# Conductivity response of pure water to a trace of strong acid

**Student:** Rinse water carries over 0.1 ppb of HCl. Each HCl supplies one H⁺ and one Cl⁻. Why isn't the rise in conductivity simply the concentration times the sum of the two ionic conductivities?

**Lecturer:** Because part of the added H⁺ combines with OH⁻ that was already in the water. Let me fix the conventions, and then we can count.

- $C\ge 0$ is the amount of strong monobasic acid HA per volume. It is fully dissociated, so $[\mathrm{A^-}]=C$.
- $h=[\mathrm{H^+}]$ and $w=[\mathrm{OH^-}]$, also as amounts per volume.
- $K_w$ is the product $hw$ at equilibrium, and $c_0=\sqrt{K_w}$ is the value of both $h$ and $w$ in pure water.
- An ion of kind $i$ drifts at speed $b_iE$ in a field $E$. Its molar conductivity is $\lambda_i=Fb_i>0$, with $F$ the Faraday constant. All ions here carry one elementary charge.

The claim is

$$\kappa(C)=\lambda_H h+\lambda_{OH}\frac{K_w}{h}+\lambda_A C,\qquad h=\frac C2+\sqrt{\frac{C^2}{4}+K_w}.$$

The slope $d\kappa/dC$ starts at $\lambda_A+\tfrac12(\lambda_H-\lambda_{OH})$ and rises towards $\lambda_A+\lambda_H$ as $C$ grows.

## First derivation: charge balance and mass action

**Student:** Start with the concentrations, then. Where does the square root come from?

**Lecturer:** From two conditions. The solution is neutral, and the ionic product is fixed:

$$h=w+C,\qquad hw=K_w.$$

Put $w=K_w/h$ into the first and multiply by $h$:

$$h^2-Ch-K_w=0.$$

**Student:** A quadratic has two roots. Why do you keep the one with the plus sign?

**Lecturer:** The product of the roots is $-K_w$, which is negative, so one root is positive and the other negative. A concentration must be positive. With the abbreviation $S=\sqrt{C^2/4+K_w}$,

$$h=S+\frac C2,\qquad w=h-C=S-\frac C2.$$

Now the current. Cations drift along the field and anions against it, but the anions carry negative charge, so all contributions to the current density have the same sign:

$$j=F\,(b_Hh+b_{OH}w+b_AC)\,E=(\lambda_Hh+\lambda_{OH}w+\lambda_AC)\,E.$$

The factor in front of $E$ is $\kappa$, and $w=K_w/h$ gives the stated formula.

**Student:** And the slope?

**Lecturer:** Since $dS/dC=C/(4S)$,

$$\frac{dh}{dC}=\frac12+\frac{C}{4S},\qquad \frac{dw}{dC}=-\frac12+\frac{C}{4S}.$$

Weight these with the molar conductivities and add the anion:

$$\frac{d\kappa}{dC}=\lambda_A+\frac{\lambda_H-\lambda_{OH}}2+(\lambda_H+\lambda_{OH})\frac{C}{4S}.$$

At $C=0$ the last term vanishes, which leaves the initial slope. For large $C$,

$$\frac{C}{4S}=\frac{1}{2\sqrt{1+4K_w/C^2}}\to\frac12,$$

and the slope tends to $\lambda_A+\lambda_H$.

**Student:** You said it rises from one value to the other. Two end points don't prove that.

**Lecturer:** Right, so differentiate once more:

$$\frac{d^2\kappa}{dC^2}=(\lambda_H+\lambda_{OH})\,\frac{S^2-C^2/4}{4S^3}=(\lambda_H+\lambda_{OH})\,\frac{K_w}{4S^3}>0.$$

The slope increases at every $C$.

**Student:** I still find the half suspicious. Why should precisely half of the first added protons disappear?

**Lecturer:** Look at small changes around pure water. A fixed product means $w\,\delta h+h\,\delta w=0$. There $h=w$, so $\delta w=-\delta h$. Neutrality demands $\delta h-\delta w=\delta C$. Together they give $\delta h=\delta C/2$ and $\delta w=-\delta C/2$. Half of the added protons remain as extra H⁺, and the other half have each removed one OH⁻. The half comes from the equality of $h$ and $w$ at the starting point.

**Student:** Then a strong base should show the same effect with the roles exchanged.

**Lecturer:** It does. Neutrality becomes $w=h+C$, so $h$ and $w$ trade places. With $\lambda_B$ for the cation of the base, the initial slope is $\lambda_B+\tfrac12(\lambda_{OH}-\lambda_H)$. It is negative whenever $\lambda_H>\lambda_{OH}+2\lambda_B$, and then the first trace of base lowers the conductivity.

## The rinse water in numbers

**Student:** Let me see what the half does to my 0.1 ppb.

**Lecturer:** We take a model water with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| density | 1000 kg/m³ |
| $c_0$ | 1 × 10⁻⁴ mol/m³ |
| $\lambda_H$ | 0.035 S m²/mol |
| $\lambda_{OH}$ | 0.020 S m²/mol |
| $\lambda_A$ | 0.008 S m²/mol |

One ppb is a mass fraction of $10^{-9}$. Multiply the mass fraction by the density and divide by the molar mass, built from atomic masses of 1.008 amu for H and 35.45 amu for Cl. This gives $C=$ 2.74 × 10⁻⁶ mol/m³, or 0.0274 times $c_0$.

**Student:** My first estimate was $(\lambda_H+\lambda_A)C$. That makes 1.18 × 10⁻⁷ S/m.

**Lecturer:** The full formula gives a rise of 4.30 × 10⁻⁸ S/m above the pure-water value of 5.50 × 10⁻⁶ S/m. Your estimate is too large by a factor of 2.74.

**Student:** And if I use the initial slope alone?

**Lecturer:** Then you get 4.25 × 10⁻⁸ S/m. To see the difference, insert $h=S+C/2$ and $w=S-C/2$ into $\kappa$ and subtract $\kappa(0)=(\lambda_H+\lambda_{OH})c_0$:

$$\kappa(C)-\kappa(0)=\left(\lambda_A+\frac{\lambda_H-\lambda_{OH}}2\right)C+(\lambda_H+\lambda_{OH})(S-c_0).$$

The second term is what the initial slope misses. Here it makes up 1.20 percent of the rise.

Subtracting $\kappa(0)$ from $\kappa(C)$ gives the rise plotted here against the HCl mass fraction, together with your first estimate and the initial slope alone; the density, $c_0$ and the three molar conductivities keep their values from the table. The full curve leaves the origin along the initial-slope line and then bends upward, as the second term grows. It stays below your estimate throughout, although its slope approaches that of your line.

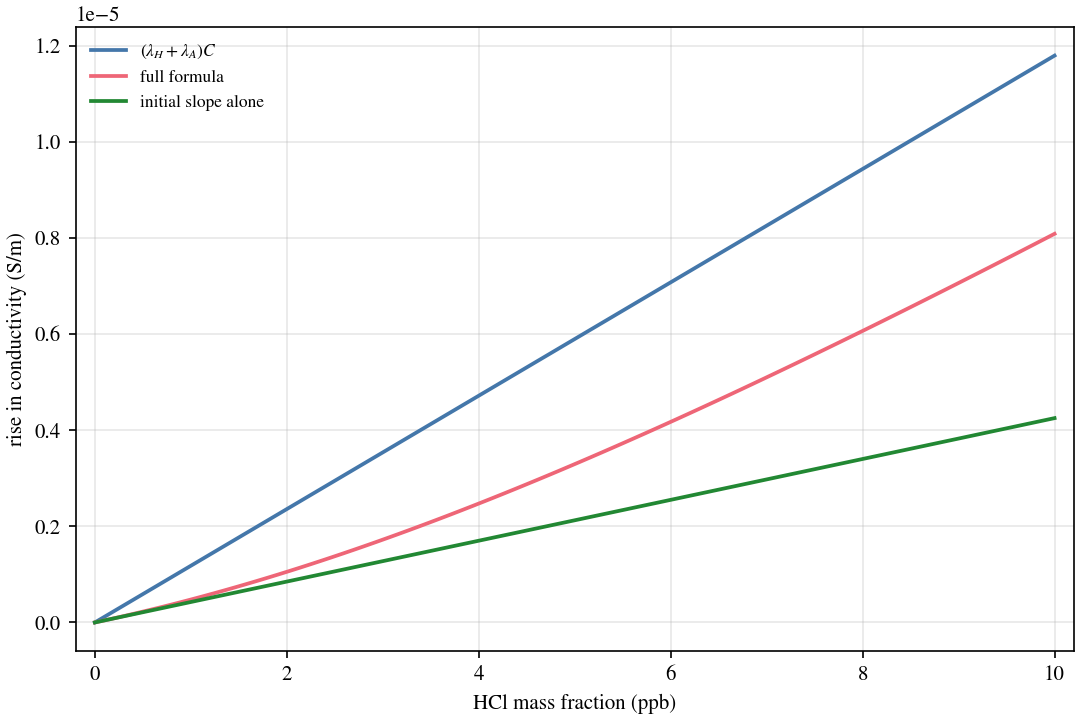

**Student:** So someone who takes the rise above the pure-water value and divides it by $\lambda_H+\lambda_A$ gets the wrong amount of acid.

**Lecturer:** In this model that person reports 0.0365 ppb instead of 0.1 ppb. The error is on the unsafe side: the contamination looks smaller than it is.

## Second derivation: minimum of the free energy

**Student:** Everything so far hangs on $hw=K_w$. You put it in by hand. Can you reach the result without it?

**Lecturer:** Yes. We let the free energy decide how much water is split. Hold temperature, pressure and volume fixed, and treat the ions as ideal dilute solutes:

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ}.$$

Here $c^\circ$ is the standard concentration and $R$ the gas constant. The chemical potential $\mu_W$ of water stays constant. Each OH⁻ costs one water molecule, so the Gibbs energy per volume is

$$g=h\left[\mu_H^\circ+RT\left(\ln\frac h{c^\circ}-1\right)\right]+w\left[\mu_{OH}^\circ-\mu_W+RT\left(\ln\frac w{c^\circ}-1\right)\right]+g_1(C).$$

The term $g_1(C)$ collects what depends on the amount of acid alone.

**Student:** But $h$ and $w$ can't vary freely.

**Lecturer:** They can't. Each HA delivers one H⁺, and each split water molecule delivers one H⁺ and one OH⁻. Counting protons gives the constraint $h-w=C$. We attach a multiplier $\nu$ to it and make $g-\nu(h-w-C)$ stationary:

$$\mu_H^\circ+RT\ln\frac h{c^\circ}=\nu,\qquad \mu_{OH}^\circ-\mu_W+RT\ln\frac w{c^\circ}=-\nu.$$

In pure water the same equations hold with $h=w=c_0$ and some value $\nu_0$. Subtract them and write $u=(\nu-\nu_0)/RT$:

$$h=c_0e^{u},\qquad w=c_0e^{-u}.$$

The constraint then fixes $u$:

$$C=2c_0\sinh u.$$

**Student:** You use a standard potential for a single ion. I could add a constant $a$ to $\mu_H^\circ$ and subtract it from $\mu_{OH}^\circ$. Who says which choice is right?

**Lecturer:** Nobody needs to. Your change adds $a(h-w)=aC$ to $g$, which is constant under the constraint. Both $\nu$ and $\nu_0$ shift by $a$, and $u$ doesn't move.

**Student:** Stationary could still mean a maximum.

**Lecturer:** The second derivatives of $g$ are $RT/h$ and $RT/w$, and the mixed one is zero. So $g$ is strictly convex, the constraint is linear, and the stationary point is the one minimum. You can test it at $C=\tfrac32c_0$. Then $\sinh u=\tfrac34$, so $e^u=2$, which gives $h=2c_0$ and $w=\tfrac12c_0$.

**Student:** Now the conductivity. Please don't copy the current from before.

**Lecturer:** We use the heat instead. The field pulls on one mole of ions with force $FE$, and the ions drift along that force at speed $b_iE$. The power per mole is $Fb_iE^2=\lambda_iE^2$, positive for either sign of charge. In steady drift all this work becomes heat, and the heat per volume and time is $\kappa E^2$. Hence

$$\kappa=c_0\left(\lambda_He^{u}+\lambda_{OH}e^{-u}+2\lambda_A\sinh u\right).$$

For the slope, divide two derivatives with respect to $u$:

$$\frac{d\kappa}{dC}=\frac{d\kappa/du}{dC/du}=\lambda_A+\frac{\lambda_He^{u}-\lambda_{OH}e^{-u}}{2\cosh u}.$$

With $e^{\pm u}/(2\cosh u)=\tfrac12(1\pm\tanh u)$ this becomes

$$\frac{d\kappa}{dC}=\lambda_A+\frac{\lambda_H-\lambda_{OH}}2+\frac{\lambda_H+\lambda_{OH}}2\tanh u.$$

As $C$ runs from zero to infinity, so does $u$, and $\tanh u$ rises from 0 to 1. The initial slope, the final slope and the steady rise between them can be read off this one line.

**Student:** Is it the same curve as before, or does it merely share the end points?

**Lecturer:** The same curve. From $\sinh u=C/(2c_0)$ we get $c_0\cosh u=\sqrt{C^2/4+c_0^2}$, and therefore

$$h=c_0(\sinh u+\cosh u)=\frac C2+\sqrt{\frac{C^2}4+c_0^2}.$$

**Student:** And $hw=c_0^2$ follows, because the exponentials cancel. So mass action was hidden in there after all.

**Lecturer:** It came out as a consequence. The first derivation took it as a premise. Here the premises are the logarithmic potentials and the minimum of $g$, and they make the product independent of $C$.

## What each route assumes

**Student:** Then list what I have to believe for each.

**Lecturer:** Both routes share three premises:

- The acid is fully dissociated, and the water holds no ions besides H⁺, OH⁻ and A⁻.
- Temperature is fixed, and the water is at its dissociation equilibrium.
- Each $\lambda_i$ is independent of $C$. The limit of large $C$ is taken within this premise.

The first route adds:

- The solution is electrically neutral.
- The product of concentrations $hw$ has the same value at every $C$.
- The current is the sum of the drift currents of the ions.

The second route adds:

- Protons are conserved, which supplies $h-w=C$.
- Equilibrium is the minimum of the Gibbs energy at fixed temperature and pressure.
- The ions have ideal dilute potentials, while $\mu_W$ and the volume don't change with $C$.
- In steady drift the work of the field turns entirely into heat.

**Student:** Which route asks for less?

**Lecturer:** On the chemical side, the first. Suppose the ions are not ideal and carry activity coefficients $\gamma_H$ and $\gamma_{OH}$. At constant $\mu_W$, equilibrium fixes $\gamma_H\gamma_{OH}\,hw$. The first route then needs the product $\gamma_H\gamma_{OH}$ to be constant, whereas the second sets each coefficient equal to one. In return, the second route explains why $hw$ is constant, and the first has to be told.